\section*{Electronic stopping in the heavy-ion ratio $R/R_p$}

\subsection*{Statement}

An ion of mass $M_1$ and energy $E$ comes to rest in an amorphous target of atomic mass $M_2$ and atomic density $N$. Its mean path length is $R$, and its mean penetration along the initial direction is $R_p$. Let $\mu=M_2/M_1<1$. For pure nuclear stopping with power-law exponent $m$,
\begin{equation}
\frac{R}{R_p}=1+\frac{\mu}{4m(2-m)}+O(\mu^2).
\label{eq:nuclear}
\end{equation}
The assumption examined here is the absence of electronic stopping. Let $S_n$ and $S_e$ be the nuclear and electronic stopping cross sections, so that the mean energy loss per unit path is $N(S_n+S_e)$. Take $S_e\propto E^{1/2}$ and $1/4\le m<1$, and define $q=S_e(E)/S_n(E)$ at the initial energy. To first order in $q$ and leading order in $\mu$,
\begin{equation}
\frac{R}{R_p}=1+\frac{\mu}{4m(2-m)}\left[1-\left(\frac{4m}{8m-1}\right)^{2}q\right].
\label{eq:main}
\end{equation}
For $m=1/2$ this becomes
\begin{equation}
\frac{R}{R_p}=1+\frac{\mu}{3}\left(1-\frac{4q}{9}\right).
\label{eq:half}
\end{equation}
Electronic stopping therefore brings the ratio closer to 1.

\subsection*{Size for Bi at 150 keV in amorphous Ge}

The masses are $M_1=208.98$ amu and $M_2=72.63$ amu, which give $\mu=0.3475$. The atomic numbers are $Z_1=83$ and $Z_2=32$. The model has an assumed exponent $m=1/2$ and an energy-independent nuclear stopping cross section
\begin{equation}
S_n=4\pi\lambda a Z_1Z_2\frac{e^2}{4\pi\varepsilon_0}\frac{M_1}{M_1+M_2},
\qquad
a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_s}},
\label{eq:sn}
\end{equation}
with $Z_s=Z_1^{2/3}+Z_2^{2/3}$, Bohr radius $a_0$ and an assumed coefficient $\lambda=0.33$. Electronic stopping follows the Lindhard--Scharff law for ion speeds $v<Z_1^{2/3}v_0$,
\begin{equation}
S_e=8\pi\frac{e^2}{4\pi\varepsilon_0}a_0
\frac{Z_1^{7/6}Z_2}{Z_s^{3/2}}\frac{v}{v_0},
\qquad v=\sqrt{\frac{2E}{M_1}},
\label{eq:se}
\end{equation}
where $v_0=\alpha c$ and $\alpha$ is the fine-structure constant. Here $v/v_0=0.170$, which meets the speed condition. The cross sections are $S_n=102$ eV\,nm$^2$ and $S_e=11.5$ eV\,nm$^2$, so $q=0.113$.

Equation (\ref{eq:half}) then lowers $R/R_p-1$ by 5.0\% of its nuclear value. The table also gives the ratio at the full mass ratio, from equation (\ref{eq:finite}) below.

\begin{center}
\begin{tabular}{lccc}
Treatment of $\mu$ & $R/R_p$, $q=0$ & $R/R_p$, first order in $q$ & Shift\\
\hline
Leading order & 1.1158 & 1.1101 & $-0.0058$\\
Full dependence & 1.1171 & 1.1107 & $-0.0064$
\end{tabular}
\end{center}

In this model the electronic shift is larger in magnitude than the change in the nuclear ratio on passing from leading order to the full dependence on $\mu$. The density $N$ cancels from every entry.

\subsection*{Proof}

\paragraph{Where the assumption enters.}
Collisions are independent, elastic and with free target atoms at rest. The cross section for energy transfer $T$ is
\begin{equation}
d\sigma=C E^{-m}T^{-1-m}\,dT,\qquad 0<T<\gamma E,\qquad
\gamma=\frac{4\mu}{(1+\mu)^2}.
\end{equation}
Electronic loss is continuous and causes no deflection. Following the ion through a short first path element gives
\begin{eqnarray}
1&=&N\int d\sigma\,[R(E)-R(E-T)]+N S_e\frac{dR}{dE},
\label{eq:path}\\
1&=&N\int d\sigma\,[R_p(E)-\cos\phi\,R_p(E-T)]+N S_e\frac{dR_p}{dE}.
\label{eq:proj}
\end{eqnarray}
The deflection angle $\phi$ appears through its cosine because the azimuth is random. The nuclear result drops the last term of each equation. Both ranges are then proportional to $E^{2m}$, and their ratio does not depend on energy.

Momentum and energy conservation give, with $x=T/E$,
\begin{equation}
\cos\phi=\frac{1-(1+\mu)x/2}{\sqrt{1-x}}.
\label{eq:cos}
\end{equation}

\paragraph{Solution to first order in $q$.}
Define
\begin{eqnarray}
\Lambda(s)&=&\int_0^\gamma x^{-1-m}[1-(1-x)^s]\,dx,\\
\Lambda_p(s)&=&\int_0^\gamma x^{-1-m}[1-\cos\phi\,(1-x)^s]\,dx.
\end{eqnarray}
Acting on $E^s$, the collision terms in (\ref{eq:path}) and (\ref{eq:proj}) give $NCE^{s-2m}\Lambda(s)$ and $NCE^{s-2m}\Lambda_p(s)$. Without electronic stopping,
\begin{equation}
R^{(0)}=\frac{E^{2m}}{NC\Lambda(2m)},\qquad
R_p^{(0)}=\frac{E^{2m}}{NC\Lambda_p(2m)}.
\end{equation}
The nuclear stopping cross section is
\begin{equation}
S_n=CG E^{1-2m},\qquad G=\frac{\gamma^{1-m}}{1-m}.
\end{equation}
Hence $S_e/S_n\propto E^{2m-1/2}$, which does not increase as the ion slows when $m\ge1/4$. The first-order parts of the ranges vary as $E^s$ with $s=4m-1/2$. Inserting them into (\ref{eq:path}) and (\ref{eq:proj}) yields
\begin{equation}
\frac{R^{(1)}}{R^{(0)}}=-\frac{2mGq}{\Lambda(s)},\qquad
\frac{R_p^{(1)}}{R_p^{(0)}}=-\frac{2mGq}{\Lambda_p(s)}.
\end{equation}
Thus, to first order in $q$ and for any $\mu<1$,
\begin{equation}
\frac{R}{R_p}=\frac{\Lambda_p(2m)}{\Lambda(2m)}
\left[1-2mGq\left(\frac1{\Lambda(s)}-\frac1{\Lambda_p(s)}\right)\right].
\label{eq:finite}
\end{equation}
Since $\cos\phi\le1$, $\Lambda_p(s)\ge\Lambda(s)$. The path length loses at least as large a fraction as the projected range, which fixes the sign of the correction.

\paragraph{Small mass ratio.}
Because $x\le\gamma=O(\mu)$, equation (\ref{eq:cos}) gives
\begin{equation}
1-\cos\phi=\frac{\mu x}{2}-\frac{x^2}{8}+O(\mu^3).
\end{equation}
With $\gamma=4\mu+O(\mu^2)$, integration gives, to leading order,
\begin{equation}
\Lambda(s)=sG,\qquad
\Lambda_p(s)-\Lambda(s)=gG,\qquad
g=\frac{\mu}{2(2-m)}.
\end{equation}
The prefactor in (\ref{eq:finite}) becomes $1+g/(2m)$, which is (\ref{eq:nuclear}). The electronic term becomes $-2mgq/s^2$. Its ratio to $g/(2m)$ is $-(2m/s)^2q$, and $2m/s=4m/(8m-1)$. This proves (\ref{eq:main}).

\paragraph{Full mass dependence for $m=1/2$.}
Here $2m=1$, $s=3/2$ and $G=\Lambda(1)=2\sqrt\gamma$. With $c_0=(1-\mu)/(1+\mu)$, the remaining integrals are
\begin{eqnarray}
\frac{\Lambda_p(1)}{\Lambda(1)}&=&\frac14\left[(1+\mu)(5+\mu)
\frac{\arctan\sqrt\mu}{\sqrt\mu}-1-3\mu\right],\\
\Lambda(3/2)&=&6\arctan\sqrt\mu+3c_0\sqrt\gamma-\frac{2(1-c_0^3)}{\sqrt\gamma},\\
\Lambda_p(3/2)&=&\sqrt\gamma\left[3+\mu-\frac{4\mu}{3(1+\mu)}\right].
\end{eqnarray}
Substitution into (\ref{eq:finite}) gives the second row of the table.

\paragraph{Higher orders in $q$.}
At leading order in $\mu$, equation (\ref{eq:path}) reduces to $N(S_n+S_e)\,dR/dE=1$. Subtracting (\ref{eq:proj}) from (\ref{eq:path}) gives
\begin{equation}
(S_n+S_e)\frac{d(R-R_p)}{dE}=\frac{gS_n}{E}R.
\end{equation}
For $m=1/2$, integration from rest replaces $1-4q/9$ in (\ref{eq:half}) by
\begin{equation}
f(q)=\frac{\displaystyle\int_0^1\!\int_0^1
\frac{4uz\,dz\,du}{(1+qu)(1+quz)}}
{\displaystyle\int_0^1\frac{2z\,dz}{1+qz}}.
\end{equation}
At the value of $q$ found above, $f=0.9533$, while the first-order factor is $0.9500$.

How far does the first-order factor remain a good approximation as electronic stopping grows? The plot compares $1-4q/9$ with $f(q)$ for $m=1/2$ at leading order in $\mu$, and the vertical line marks Bi at 150 keV in Ge. The curves nearly coincide at small $q$, but the first-order line then falls too steeply and at $q=1$ gives 0.56 instead of 0.72.

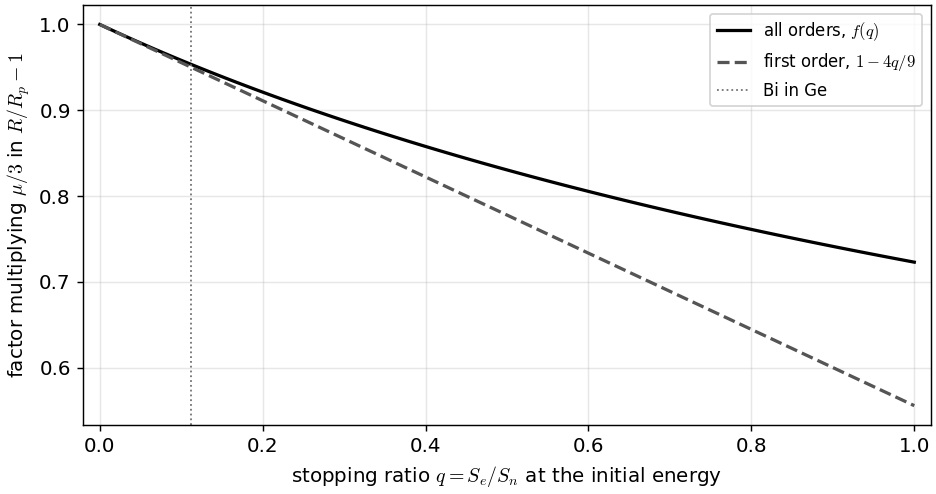

